# Surface temperature under a stationary Gaussian writing laser

## Problem

A stationary $\mathrm{CO_2}$ laser beam heats an alumina substrate, and carbon deposits from the gas on the hot spot. A model ceramic half-space stands for the alumina.

**Premises**

- The solid fills $z\ge 0$. Its conductivity $k$ is constant.
- The beam is absorbed at the surface $z=0$. The absorbed flux is
$$q(r)=\frac{P}{\pi w^2}\,e^{-r^2/w^2}.$$
- $P$ is the absorbed power, not the incident power.
- $w$ is the radius at which the flux has fallen to $1/e$ of its central value.
- The state is steady. The surface loses no heat to the gas or by radiation. The deposit and the heat of reaction leave the heat flow unchanged.
- Far from the spot the solid is at $T_\infty$. The rise is $\Delta T=T-T_\infty$.
- The growth rate of carbon is proportional to $e^{-E_a/k_BT}$ at the local surface temperature, with uniform gas composition.

**Data**

| Quantity | Value | Status |
|---|---|---|
| $P$ | 2 W | given |
| $w$ | 50 µm | given |
| $T_\infty$ | 300 K | given |
| $r_1$ | 100 µm | given |
| $k$ | 10 W/(m K) | assumed |
| $E_a$ | 1.5 eV | assumed |

The temperatures and radii below are therefore those of the model.

**Wanted**

1. The surface temperature at $r_1=2w$.
2. The half-rate radius: the distance from the axis at which the growth rate is half its central value.

## Wrong attempt

**This attempt is wrong. Its central temperature is right; its profile and both of its answers are not.**

**Step 1: point source.** A power $Q$ enters the half-space at one surface point. It spreads through hemispheres of area $2\pi d^2$:
$$-k\,\frac{d\Delta T}{dd}\,2\pi d^2=Q
\quad\Rightarrow\quad
\Delta T=\frac{Q}{2\pi k d}.$$

**Step 2: centre.** A ring of radius $r'$ and width $dr'$ carries the power $2\pi r'q(r')\,dr'$. All of it lies at distance $r'$ from the centre. Hence
$$\Delta T(0)=\frac1k\int_0^\infty q(r')\,dr'
=\frac{P}{\pi w^2k}\cdot\frac{\sqrt\pi\,w}{2}
=\frac{P}{2\sqrt\pi\,k\,w}.$$

The central rise is 1128 K, so the central temperature is $T_c=$ 1428 K.

**Step 3: profile (wrong).** "The temperature follows the heating, so it has the shape of the beam":
$$\frac{\Delta T(r)}{\Delta T(0)}=\frac{q(r)}{q(0)}=e^{-r^2/w^2}.$$

**Step 4: temperature at $r_1$ (wrong value).** With $r_1=2w$ the factor is $e^{-4}$. This gives $T(r_1)=$ 320.7 K.

**Step 5: half-rate radius (wrong value).** Half the central rate belongs to the temperature $T_h$ with
$$\frac1{T_h}=\frac1{T_c}+\frac{k_B\ln2}{E_a}.$$

This relation is sound and gives $T_h=$ 1352 K. Define
$$\theta=\frac{T_h-T_\infty}{T_c-T_\infty},$$
which is 0.9319 here. Inverting the Gaussian gives
$$r_h=w\sqrt{\ln(1/\theta)},$$
or 13.3 µm.

**Wrong answers:** 320.7 K at $r_1$, and a half-rate radius of 13.3 µm.

## Symptom

The answer at $r_1$ lies below a lower bound that follows from Step 1.

- The power absorbed inside $r'<w$ is
$$\int_0^w 2\pi r'q(r')\,dr'=P\left(1-\frac1e\right).$$
- Each point of that disc is at most $r+w$ away from a surface point at radius $r$.
- The flux outside the disc is positive, so it adds a positive rise.

Therefore
$$\Delta T(r)\ge\frac{P(1-1/e)}{2\pi k\,(r+w)}.$$

At $r_1$ the bound demands at least 434.1 K. The attempt gives 320.7 K. The two cannot both hold, and the bound rests on the same point source as the correct central temperature.

**A different Gaussian width does not help.** Multiply the bound by $r$ and let $r\to\infty$. The right-hand side tends to the positive constant $P(1-1/e)/(2\pi k)$. For a Gaussian of any finite width $s$ and amplitude $A$, the product $rAe^{-r^2/s^2}$ tends to zero. Under the stated premises the surface profile is not Gaussian.

## Faulty line

The fault is in Step 3:
$$\frac{\Delta T(r)}{\Delta T(0)}=\frac{q(r)}{q(0)}.$$

It makes the temperature at a point depend on the flux at that point and on a fixed constant. Step 1 says otherwise: a source heats points at distance $d$ in proportion to $1/d$. The surface temperature is a sum over the whole beam,
$$\Delta T(\mathbf r)=\frac1{2\pi k}\int\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r'.$$

Step 2 used this sum at the centre. Step 3 dropped it away from the centre.

**What the faulty line would require.** Find the flux that would maintain the Gaussian temperature. The functions $J_0(\lambda r)e^{-\lambda z}$ solve Laplace's equation and decay with depth. The combination
$$\Delta T_G(r,z)=\Delta T(0)\,\frac{w^2}{2}\int_0^\infty
\lambda\,e^{-\lambda^2w^2/4}J_0(\lambda r)\,e^{-\lambda z}\,d\lambda$$
equals $\Delta T(0)e^{-r^2/w^2}$ at $z=0$. The flux entering the surface is $-k\,\partial_z\Delta T_G$ at $z=0$:
$$q_G(r)=k\,\Delta T(0)\,\frac{w^2}{2}\int_0^\infty
\lambda^2e^{-\lambda^2w^2/4}J_0(\lambda r)\,d\lambda .$$

- At the centre the integral is $2\sqrt\pi/w^3$. Hence $q_G(0)=\sqrt\pi\,k\,\Delta T(0)/w=P/(2w^2)$. The beam supplies $P/(\pi w^2)$, which is smaller by the factor $2/\pi$.
- At $r_1$ the required flux is negative. Heat would have to be withdrawn there at 0.0644 times the central flux $q_G(0)$. The beam withdraws none.

## Mended derivation

**Step 3′: coordinates around the field point.** Take a surface point at distance $r$ from the axis. Describe a source point by its distance $s$ from this field point and by the angle $\varphi$ from the outward radial direction. Then
$$r'^2=r^2+s^2+2rs\cos\varphi,\qquad d^2r'=s\,ds\,d\varphi .$$

The factor $s$ in the area element cancels the $1/s$ of the point source:
$$\Delta T(r)=\frac{P}{2\pi^2kw^2}\int_0^{2\pi}d\varphi\int_0^\infty ds\;
e^{-(r^2+s^2+2rs\cos\varphi)/w^2}.$$

**Join opposite directions.** Replacing $\varphi$ by $\varphi+\pi$ changes the sign of $2rs\cos\varphi$, as does replacing $s$ by $-s$. The two half-lines form one full line:
$$\Delta T(r)=\frac{P}{2\pi^2kw^2}\int_0^{\pi}d\varphi\int_{-\infty}^{\infty}ds\;
e^{-(r^2+s^2+2rs\cos\varphi)/w^2}.$$

**Complete the square.**
$$r^2+s^2+2rs\cos\varphi=(s+r\cos\varphi)^2+r^2\sin^2\varphi .$$

The integral over $s$ gives $\sqrt\pi\,w\,e^{-r^2\sin^2\varphi/w^2}$. This leaves
$$\Delta T(r)=\frac{P}{2\pi^{3/2}kw}\int_0^\pi e^{-r^2\sin^2\varphi/w^2}\,d\varphi .$$

**Integrate over the angle.** Put $u=r^2/(2w^2)$ and use $2\sin^2\varphi=1-\cos2\varphi$:
$$\int_0^\pi e^{-2u\sin^2\varphi}d\varphi
=e^{-u}\int_0^\pi e^{u\cos2\varphi}d\varphi=\pi\,e^{-u}I_0(u).$$

$I_0$ is the modified Bessel function of the first kind and order zero. The result is

$$\boxed{\;\Delta T(r)=\frac{P}{2\sqrt\pi\,k\,w}\;e^{-u}I_0(u),\qquad u=\frac{r^2}{2w^2}\;}$$

**Checks**

- *Centre.* $I_0(0)=1$ returns the value of Step 2.
- *Far field.* For large $u$, $I_0(u)\to e^u/\sqrt{2\pi u}$. Then $e^{-u}I_0(u)\to w/(\sqrt\pi\,r)$ and $\Delta T\to P/(2\pi kr)$. This is the point source with the full power $P$.
- *Bound.* At $r_1$ the result exceeds the lower bound found above.

**Other beam convention.** Let $W=\sqrt2\,w$ be the radius at which the flux has fallen to $1/e^2$. Then
$$\Delta T(r)=\frac{P}{\sqrt{2\pi}\,k\,W}\,e^{-r^2/W^2}I_0\!\left(\frac{r^2}{W^2}\right).$$

**Step 4′: temperature at $r_1$.** Here $u=2$, and $T(r_1)=$ 648.1 K.

**Step 5′: half-rate radius.** $T_h$ and $\theta$ keep their values, since they follow from the correct $T_c$. The radius now solves
$$e^{-u}I_0(u)=\theta,\qquad r_h=w\sqrt{2u}.$$

The root is unique. The left-hand side has the derivative $e^{-u}(I_1-I_0)$, and
$$I_0(u)-I_1(u)=\frac1\pi\int_0^\pi e^{u\cos\alpha}(1-\cos\alpha)\,d\alpha>0 .$$

Numerically, $r_h=$ 19.0 µm.

**Correct answers for the model:** 648.1 K at $r_1$, and a half-rate radius of 19.0 µm.

## Size of the error

**Surface temperature in K**

| $r/w$ | Gaussian (wrong) | Correct |
|---|---|---|
| 0 | 1428 | 1428 |
| 1/2 | 1179 | 1300 |
| 1 | 715.1 | 1028 |
| 2 | 320.7 | 648.1 |
| 4 | 300.0 | 461.8 |

**Sign of the error.** The Gaussian of Step 3 is $e^{-2u}$. For $u>0$, $I_0(u)>1>e^{-u}$, so
$$e^{-u}I_0(u)>e^{-2u}.$$
The slip makes the surface too cold at each $r>0$.

The two profiles start from the same central temperature, but the Gaussian falls away much faster and at $r_1$ lies below the lower bound, while the correct profile stays above it. Plotted is the surface temperature against the distance from the axis, with $P=$ 2 W, $w=$ 50 µm, $k=$ 10 W/(m K) and $T_\infty=$ 300 K held fixed.

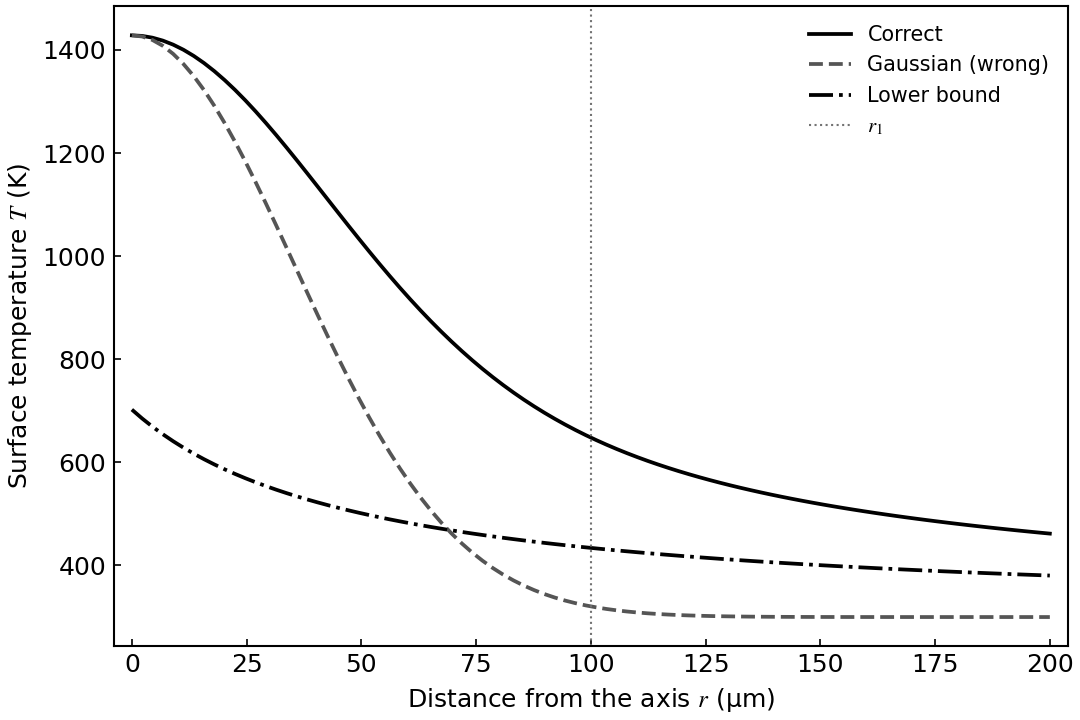

**At $r_1$.** The temperature is too low by 327 K. The correct rise is larger than the Gaussian rise by the factor
$$\frac{e^{-u}I_0(u)}{e^{-2u}}=e^{u}I_0(u),$$
which is 16.8 here. The same factor enters the inverse problem: whoever infers $P$ from a temperature read at $r_1$ with the Gaussian profile overestimates $P$ by this factor.

**Carbon spot.** The correct half-rate radius is 1.43 times the wrong one. The area in which growth runs at half the central rate or faster is 2.04 times as large.

**Why the spot is wider even near the axis.** For small $r$,
$$e^{-u}I_0(u)=1-\frac{r^2}{2w^2}+O(r^4),\qquad
e^{-r^2/w^2}=1-\frac{r^2}{w^2}+O(r^4).$$

The slip doubles the curvature of the temperature at the centre. To leading order in $r$, a given small drop in temperature is reached at a radius too small by the factor $1/\sqrt2$.

**Repairing the curvature alone.** The Gaussian $e^{-r^2/(2w^2)}=e^{-u}$ has the correct central value and curvature. At $r_1$ it gives 452.7 K, which is still too low by 195 K. The missing factor is $I_0(u)$.